# Best strobe time for a discharging bit line

## Statement

A bit line of capacitance $C$ is precharged to a voltage $V_0$ and then discharged through a magnetic tunnel junction. The junction has resistance $R_P$ in the parallel state and $R_{AP}=rR_P$ in the antiparallel state, with $r>1$. The *state difference* $\Delta V(t)$ is the line voltage at time $t$ for an antiparallel junction minus the line voltage at the same time for a parallel junction. The *best strobe time* $t^*$ is the sampling time at which this difference is largest.

Under premises 1–5 below, and with no resistance in series with the junction, $\Delta V$ has a single maximum, given by

$$
t^*=R_PC\,\frac{r\ln r}{r-1},\qquad
\Delta V_{\max}=V_0\left(1-\frac1r\right)r^{-1/(r-1)} .
\tag{1}
$$

An access transistor of resistance $R_T$ adds to both states. The junction ratio $r$ is then replaced by the ratio of the two path resistances,

$$
\rho=\frac{rR_P+R_T}{R_P+R_T},
\tag{2}
$$

and the maximum is given by

$$
t^*=(R_P+R_T)\,C\,\frac{\rho\ln\rho}{\rho-1},\qquad
\Delta V_{\max}=V_0\left(1-\frac1\rho\right)\rho^{-1/(\rho-1)} .
\tag{3}
$$

Equation (1) is the case $R_T=0$ of Eq. (3). The maximum has the following properties.

- The time $t^*$ is proportional to $C$ and independent of $V_0$. The height $\Delta V_{\max}$ is proportional to $V_0$ and independent of $C$.
- At $t^*$ the cell current is the same in the two states.
- The time $t^*$ lies between the shorter of the two time constants and their geometric mean.
- The height increases with $\rho$ and stays below $V_0(\ln\rho)/e$.
- Increasing $R_T$ delays the maximum and lowers it.
- A strobe that is late by a given interval loses less state difference than one that is early by the same interval.

## Premises and notation

1. The bit line is a single node with a constant capacitance $C$ to ground and no resistance of its own.
2. At $t=0$ the line is at $V_0>0$, the precharge source is disconnected and the selected cell is switched on. The switching takes no time and puts no charge on the line.
3. For $t>0$ all current leaving the line flows through the selected cell to a source line held at ground. The cell is the junction in series with the access transistor, and its internal node stores no charge.
4. The junction is a linear resistor whose value, $R_P>0$ or $R_{AP}=rR_P$, does not depend on voltage or time. Its magnetic state stays fixed during the read.
5. The conducting transistor is a linear resistor $R_T\ge 0$, the same in both states. The strobe samples the line voltage at one instant, without noise and without loading the line.

Index 1 denotes the parallel state and index 2 the antiparallel state. The path resistances and time constants are

$$
R_1=R_P+R_T,\qquad R_2=rR_P+R_T,\qquad \tau_1=R_1C,\qquad \tau_2=R_2C .
$$

With these definitions $\rho=R_2/R_1=\tau_2/\tau_1$. Since $R_2-R_1=(r-1)R_P$ is positive, $\rho>1$. The tunnel magnetoresistance ratio is defined as $(R_{AP}-R_P)/R_P=r-1$, and $\ln$ is the natural logarithm.

## Proof of the main result

### The two discharge curves

By premise 1 the line holds the charge $CV_i$ in state $i$. By premises 3–5 the current leaving it is $V_i/R_i$. Conservation of charge gives

$$
C\,\frac{dV_i}{dt}=-\frac{V_i}{R_i},\qquad V_i(0)=V_0 ,
\tag{4}
$$

where the initial value comes from premise 2. Equation (4) makes the time derivative of $V_i\,e^{t/\tau_i}$ vanish, so this product keeps its initial value $V_0$. Hence

$$
V_i(t)=V_0\,e^{-t/\tau_i},\qquad
\Delta V(t)=V_2-V_1=V_0\left(e^{-t/\tau_2}-e^{-t/\tau_1}\right).
\tag{5}
$$

In terms of the dimensionless time $x=t/\tau_1$, the state difference is

$$
\Delta V=V_0\,f(x),\qquad f(x)=e^{-x/\rho}-e^{-x}.
\tag{6}
$$

The function $f$ vanishes at $x=0$, where both curves start from $V_0$. It tends to zero as $x\to\infty$, where both curves tend to ground. For every $x>0$ it is positive, because $x/\rho<x$.

### Position of the maximum

Differentiating $f$ and taking out the factor $e^{-x}$ gives

$$
f'(x)=e^{-x}-\frac1\rho\,e^{-x/\rho}
=e^{-x}\left[1-\frac1\rho\,e^{(1-1/\rho)x}\right].
\tag{7}
$$

The sign of $f'$ is the sign of the bracket. At $x=0$ the bracket equals $1-1/\rho$, which is positive. The exponential inside it has a positive growth rate, so the bracket decreases strictly and without bound. It therefore passes through zero once, at a point $x^*$. The function $f$ rises on $0\le x<x^*$ and falls on $x>x^*$, which makes $x^*$ its single, global maximum.

Setting the bracket to zero gives $e^{(1-1/\rho)x^*}=\rho$. Taking the logarithm and dividing by $1-1/\rho$ yields

$$
x^*=\frac{\ln\rho}{1-1/\rho}=\frac{\rho\ln\rho}{\rho-1}.
\tag{8}
$$

Multiplication by $\tau_1=(R_P+R_T)C$ gives the time in Eq. (3).

### Height of the maximum

By Eq. (8), the two exponents at the maximum are $x^*=\rho\ln\rho/(\rho-1)$ and $x^*/\rho=\ln\rho/(\rho-1)$. The line voltages at the best strobe time are therefore

$$
V_2^*=V_0\,\rho^{-1/(\rho-1)},\qquad
V_1^*=V_0\,\rho^{-\rho/(\rho-1)}=\frac{V_2^*}{\rho}.
\tag{9}
$$

The last equality uses $\rho/(\rho-1)=1+1/(\rho-1)$. Subtracting the two voltages gives

$$
\Delta V_{\max}=V_0\,g(\rho),\qquad
g(\rho)=\left(1-\frac1\rho\right)\rho^{-1/(\rho-1)}=(\rho-1)\,e^{-x^*}.
\tag{10}
$$

This is the height in Eq. (3). For $R_T=0$, Eq. (2) gives $\rho=r$, and Eq. (1) follows.

The capacitance cancels from $\rho=\tau_2/\tau_1$, so it is absent from $x^*$ and from $g$. In Eq. (6) it enters through the combination $t/C$. Multiplying $C$ by a factor thus stretches the whole curve $\Delta V(t)$ along the time axis by that factor and leaves its height unchanged. The precharge voltage multiplies the whole curve and leaves the position of its maximum unchanged.

## Properties of the maximum

### Equal currents

Subtracting Eq. (4) for state 1 from Eq. (4) for state 2 gives

$$
C\,\frac{d\,\Delta V}{dt}=\frac{V_1}{R_1}-\frac{V_2}{R_2}.
$$

The state difference grows as long as the parallel cell draws more current than the antiparallel cell. At $t=0$ the ratio of these currents is $\rho$. The ratio then falls, because the parallel cell discharges its line faster, and by Eq. (9) it reaches unity at $t^*$. The common current $I^*$ satisfies

$$
I^*=\frac{V_1^*}{R_1}=\frac{V_2^*}{R_2},\qquad
\Delta V_{\max}=I^*(R_2-R_1)=I^*(R_{AP}-R_P).
\tag{11}
$$

At the best strobe time the transistor therefore drops the same voltage $I^*R_T$ in both states, and the whole state difference appears across the junction.

### Bounds on the strobe time

The integral of $\rho^{-u}$ over $0\le u\le1$ equals $(1-1/\rho)/\ln\rho$, which is $1/x^*$. Dividing by $\tau_1$ and using $\rho=\tau_2/\tau_1$ gives

$$
\frac1{t^*}=\int_0^1\frac{du}{\tau_1^{\,1-u}\,\tau_2^{\,u}} .
\tag{12}
$$

For $0<u<1$ the integrand lies strictly between $1/\tau_2$ and $1/\tau_1$, so $\tau_1<t^*<\tau_2$. By Eq. (5) the two voltages at the best strobe time then lie on opposite sides of $V_0/e$, with $V_1^*<V_0/e<V_2^*$.

A tighter upper bound follows on writing $\lambda=\ln\rho$. Since $\rho-1=2\sqrt\rho\,\sinh(\lambda/2)$ and $\tau_1\sqrt\rho=\sqrt{\tau_1\tau_2}$, Eq. (8) becomes

$$
t^*=\sqrt{\tau_1\tau_2}\;\frac{\lambda/2}{\sinh(\lambda/2)} .
$$

The inequality $\sinh y>y$ for $y>0$ makes the last factor smaller than one. Thus

$$
\tau_1<t^*<\sqrt{\tau_1\tau_2}.
\tag{13}
$$

### Dependence of the height on the resistance ratio

Equation (10) gives $\ln g=\ln(\rho-1)-x^*$, and Eq. (8) gives $dx^*/d\rho=(\rho-1-\ln\rho)/(\rho-1)^2$. Combining the two,

$$
\frac{d\ln g}{d\rho}=\frac1{\rho-1}-\frac{\rho-1-\ln\rho}{(\rho-1)^2}
=\frac{\ln\rho}{(\rho-1)^2}>0 .
\tag{14}
$$

The height therefore increases strictly with $\rho$.

For the limit of small contrast put $\rho=1+\delta$. The series $\ln(1+\delta)=\delta-\delta^2/2+O(\delta^3)$, inserted in Eq. (8) and then in the last form of Eq. (10), gives

$$
x^*=1+\frac\delta2+O(\delta^2),\qquad
g=\frac\delta e\left[1-\frac\delta2+O(\delta^2)\right].
\tag{15}
$$

As $\rho\to1$, the best strobe time tends to the common time constant and the height tends to zero. As $\rho\to\infty$, the quantity $\ln\rho/(\rho-1)$ tends to zero, so both factors in the first form of $g$ tend to one. Being continuous and strictly increasing, $g$ takes each value between 0 and 1 once on $\rho>1$.

An upper bound for every $\rho>1$ follows from writing the difference in Eq. (5) as an integral over the time constant:

$$
\frac{\Delta V(t)}{V_0}=\int_{\tau_1}^{\tau_2}\frac{\partial}{\partial\tau}e^{-t/\tau}\,d\tau
=\int_{\tau_1}^{\tau_2}\frac t\tau\,e^{-t/\tau}\,\frac{d\tau}{\tau}.
$$

The function $ye^{-y}$ has the derivative $(1-y)e^{-y}$, so it takes its largest value, $1/e$, at the single point $y=1$. The integral of $d\tau/\tau$ between the limits is $\ln\rho$. Hence

$$
\Delta V_{\max}<\frac{V_0\ln\rho}{e}.
\tag{16}
$$

### Effect of the access transistor

Subtracting one from Eq. (2) gives

$$
\rho-1=(r-1)\,\frac{R_P}{R_P+R_T}.
\tag{17}
$$

The contrast seen by the bit line is the magnetoresistance ratio multiplied by the junction's share of the path resistance in the parallel state. At fixed $R_P$ and $r$, the ratio $\rho$ decreases strictly as $R_T$ grows. By Eq. (14) the height decreases with it.

Both time constants increase with $R_T$. The integrand of Eq. (12) then decreases at every $u$, so $t^*$ increases. For a cell with $R_T>0$, Eq. (1) consequently gives a time that is too early and a height that is too large.

As $R_T\to\infty$, Eq. (17) gives $R_T\,\delta\to R_{AP}-R_P$. Equation (15) then shows that the height falls in inverse proportion to the transistor resistance:

$$
\lim_{R_T\to\infty}R_T\,\Delta V_{\max}=\frac{V_0\,(R_{AP}-R_P)}{e}.
$$

### A strobe away from the best time

Let the strobe occur at $t^*+s$, with $s\ge-t^*$. By Eq. (5) the line voltages are $V_i^*e^{-s/\tau_i}$. Equation (9) gives $V_2^*=\rho V_1^*$ and $\Delta V_{\max}=(\rho-1)V_1^*$, so the fraction of the maximum that is retained is

$$
h(s)=\frac{\Delta V(t^*+s)}{\Delta V_{\max}}
=\frac{\tau_2\,e^{-s/\tau_2}-\tau_1\,e^{-s/\tau_1}}{\tau_2-\tau_1}.
\tag{18}
$$

When the exponentials are expanded, the terms linear in $s$ cancel and the result is

$$
h(s)=1-\frac{s^2}{2\tau_1\tau_2}+\frac{(\tau_1+\tau_2)\,s^3}{6\,\tau_1^2\tau_2^2}+O(s^4).
\tag{19}
$$

The loss is of second order in the timing error, with the time scale $\sqrt{\tau_1\tau_2}$.

For $0<s\le t^*$, Eq. (18) compares a late strobe with an equally early one:

$$
h(s)-h(-s)=\frac{2s}{\tau_2-\tau_1}
\left[\frac{\sinh(s/\tau_1)}{s/\tau_1}-\frac{\sinh(s/\tau_2)}{s/\tau_2}\right].
\tag{20}
$$

The function $(\sinh y)/y$ increases for $y>0$, since its series in $y^2$ has positive coefficients. Because $s/\tau_1>s/\tau_2$, the bracket is positive, and the late strobe retains the larger difference.

For a chosen fraction $\eta$ with $0<\eta<1$, the equation $\Delta V(t)=\eta\,\Delta V_{\max}$ has one root $t_-$ on the rising side and one root $t_+$ on the falling side. The state difference exceeds that fraction between the two roots. By Eq. (20), $t_+-t^*>t^*-t_-$.

## Reading against a fixed reference

A further premise specifies the decision. A comparator reports the antiparallel state if the sampled voltage lies above its threshold and the parallel state if it lies below. The threshold is a constant reference $V_{\rm ref}$ plus an unknown offset of magnitude at most $U$, with $U>0$. A read is called *safe* if both states are reported correctly for every such offset, that is, if

$$
V_1(t)<V_{\rm ref}-U\qquad\text{and}\qquad V_2(t)>V_{\rm ref}+U .
\tag{21}
$$

Subtracting the first inequality from the second shows that a safe read requires $\Delta V(t)>2U$. Conversely, when $\Delta V(t)>2U$, a reference midway between the two voltages satisfies both inequalities. A safe combination of strobe time and reference therefore exists if and only if $\Delta V_{\max}>2U$, a condition that does not contain $C$.

The two margins in Eq. (21) add up to $\Delta V(t)-2U$. The smaller of them is thus largest when they are equal and the strobe is at $t^*$. By Eq. (9), the corresponding reference and the margin $m$ on each side are

$$
V_{\rm ref}=\frac{V_0}{2}\left(1+\frac1\rho\right)\rho^{-1/(\rho-1)},\qquad
m=\frac{\Delta V_{\max}}2-U .
\tag{22}
$$

Let $m>0$ and let the reference be held at this value. Solving each inequality of Eq. (21) for $t$ with Eq. (5) gives the interval of safe strobe times,

$$
t_a<t<t_b,\qquad
t_a=\tau_1\ln\frac{V_0}{V_{\rm ref}-U},\qquad
t_b=\tau_2\ln\frac{V_0}{V_{\rm ref}+U}.
\tag{23}
$$

At $t_a$ the parallel-state voltage falls through the lowest possible threshold, and at $t_b$ the antiparallel-state voltage falls through the highest. The interval contains $t^*$ because $m>0$.

The condition $\Delta V_{\max}>2U$ also limits the transistor resistance. Suppose that the junction alone allows a safe read, so that $V_0\,g(r)>2U$. By Eq. (14) and the limit $g\to0$ as $\rho\to1$, the equation $g(\rho_{\min})=2U/V_0$ has one root between 1 and $r$. A safe read is possible when $\rho>\rho_{\min}$, which by Eq. (2) is equivalent to

$$
R_T<R_{T,\max}=R_P\,\frac{r-\rho_{\min}}{\rho_{\min}-1}.
\tag{24}
$$

## Numerical illustration

Take a cell whose access transistor adds $R_T$ = 2 kΩ to both states. The remaining values are assumed parameters of a model cell, and the results are those of this model: $R_P$ = 3 kΩ, $r$ = 2.5, $C$ = 100 fF, $V_0$ = 200 mV and an offset bound $U$ = 10 mV.

The table compares the cell, evaluated with Eq. (3), with the same junction on the same line without a transistor, evaluated with Eq. (1). The two line voltages come from Eq. (9).

| Quantity | Junction alone | With transistor |
|---|---|---|
| $R_1$ (kΩ) | 3 | 5 |
| $R_2$ (kΩ) | 7.50 | 9.50 |
| Ratio $R_2/R_1$ | 2.5 | 1.90 |
| $\tau_1$ (ns) | 0.300 | 0.500 |
| $\tau_2$ (ns) | 0.750 | 0.950 |
| Best strobe time $t^*$ (ns) | 0.458 | 0.678 |
| $V_1^*$ (mV) | 43.4 | 51.6 |
| $V_2^*$ (mV) | 108.6 | 98.0 |
| $\Delta V_{\max}$ (mV) | 65.1 | 46.4 |

By Eq. (17), the transistor reduces the contrast from $r-1$ = 1.50 to $\rho-1$ = 0.900. It delays the best strobe by a factor of 1.48 and lowers the maximum difference by 28.7 %. The time $t^*$ lies between $\tau_1$ and $\sqrt{\tau_1\tau_2}$ = 0.689 ns, as Eq. (13) requires, and the height lies below the bound of 47.2 mV from Eq. (16). At $t^*$ the cell carries 10.3 µA in either state.

Compared with the junction alone, the cell with $R_T$ = 2 kΩ builds up its state difference more slowly and reaches a later, lower maximum, 46.4 mV instead of 65.1 mV. The figure shows $\Delta V(t)$ from Eq. (5) for both cases at the same $R_P$, $r$, $C$ and $V_0$, with the best strobe times marked by vertical lines. Each curve falls more gently after its maximum than it rises before it, so a late strobe loses less than an equally early one.

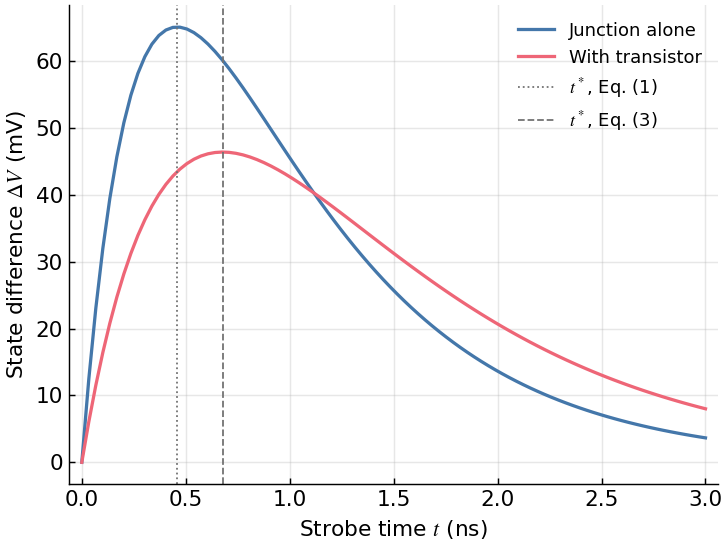

For $\eta$ = 0.9, the state difference stays above $\eta\,\Delta V_{\max}$ from $t_-$ = 0.409 ns to $t_+$ = 1.05 ns. This interval extends 0.268 ns before the best strobe time and 0.370 ns after it.

Equation (22) places the reference at 74.8 mV and leaves a margin of 13.2 mV on each side. With this reference fixed, Eq. (23) gives safe reads between 0.563 ns and 0.815 ns. The assumed offset bound corresponds to $\rho_{\min}$ = 1.31, so Eq. (24) admits transistor resistances below 11.4 kΩ.

If the cell with its transistor is strobed at the time of 0.458 ns that belongs to the junction alone, its state difference is 43.5 mV, which is 6.36 % below the maximum. That time precedes the safe interval. The parallel-state voltage is then still 80 mV, above the reference of 74.8 mV, so a comparator with zero offset reports the parallel cell as antiparallel.

Doubling the bit-line capacitance moves the best strobe time of the cell from 0.678 ns to 1.36 ns and leaves the maximum state difference at 46.4 mV.